# Choosing a vibration for a trapped carrier

One electron hops around a ring of three sites, with hopping energy $t=0.2$ eV. Each site can vibrate with energy quantum $\omega$, and the electron distorts the site it occupies. The coupling energy $E_p$ is what an electron fixed to one site would gain from this distortion. The curves come from numerical diagonalisation of this model, not from a real material.

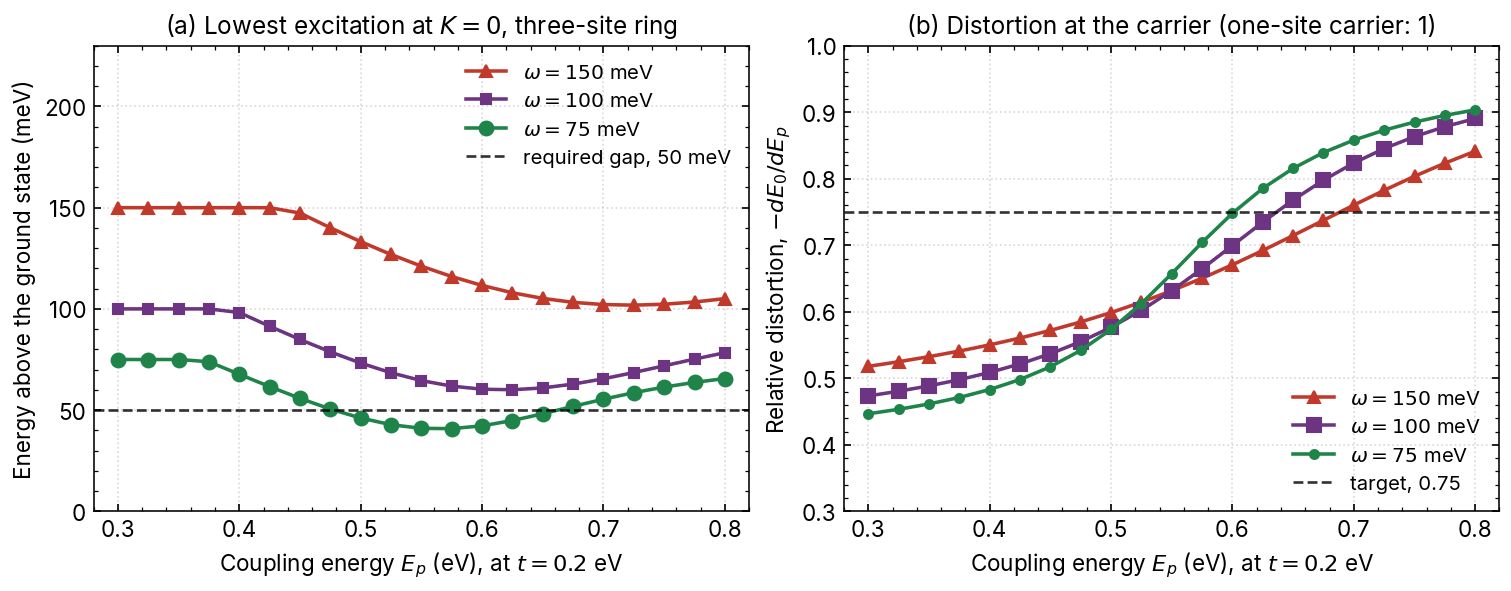

## Exercise

You want a carrier that distorts its site to at least 0.75 of the one-site value. Its lowest excitation at total crystal momentum $K=0$ must cost at least 50 meV. Only the plotted couplings and vibrations are available.

1. Which pair $(\omega, E_p)$ meets both requirements with the smallest coupling?
2. For each vibration, which requirement sets the smallest usable coupling? Use the shapes of the curves to explain the difference.

## Solution

**1.** In panel (b), find the first marker of each colour above the dashed line, then check the same coupling in panel (a).

- **Red:** the first marker above is at $E_p=0.70$ eV, and the gap there is ample.
- **Purple:** the first is at 0.65 eV, with a gap of about 60 meV.
- **Green:** this curve reaches the distortion target first, but its gap is then too small. Follow it to the right in panel (a): it is back above the line only at 0.675 eV.

Choose **$\omega=100$ meV and $E_p=0.65$ eV**.

**2.** Distortion sets the limit for red and purple, the gap for green.

For each colour, the dip in (a) lies close to the steepest rise in (b), where the ground state changes from spread-out to localised. With slower vibrations, the distorted and undistorted lattice states overlap less, so the two characters mix less and the change is steeper. Green therefore reaches the distortion target first, while still in its dip.

That dip is actually the shallowest: about 34 meV, against 40 for purple and 48 for red. But green starts lowest. At weak coupling the lowest excitation is one vibrational quantum, so green starts at 75 meV and can afford to lose only 25.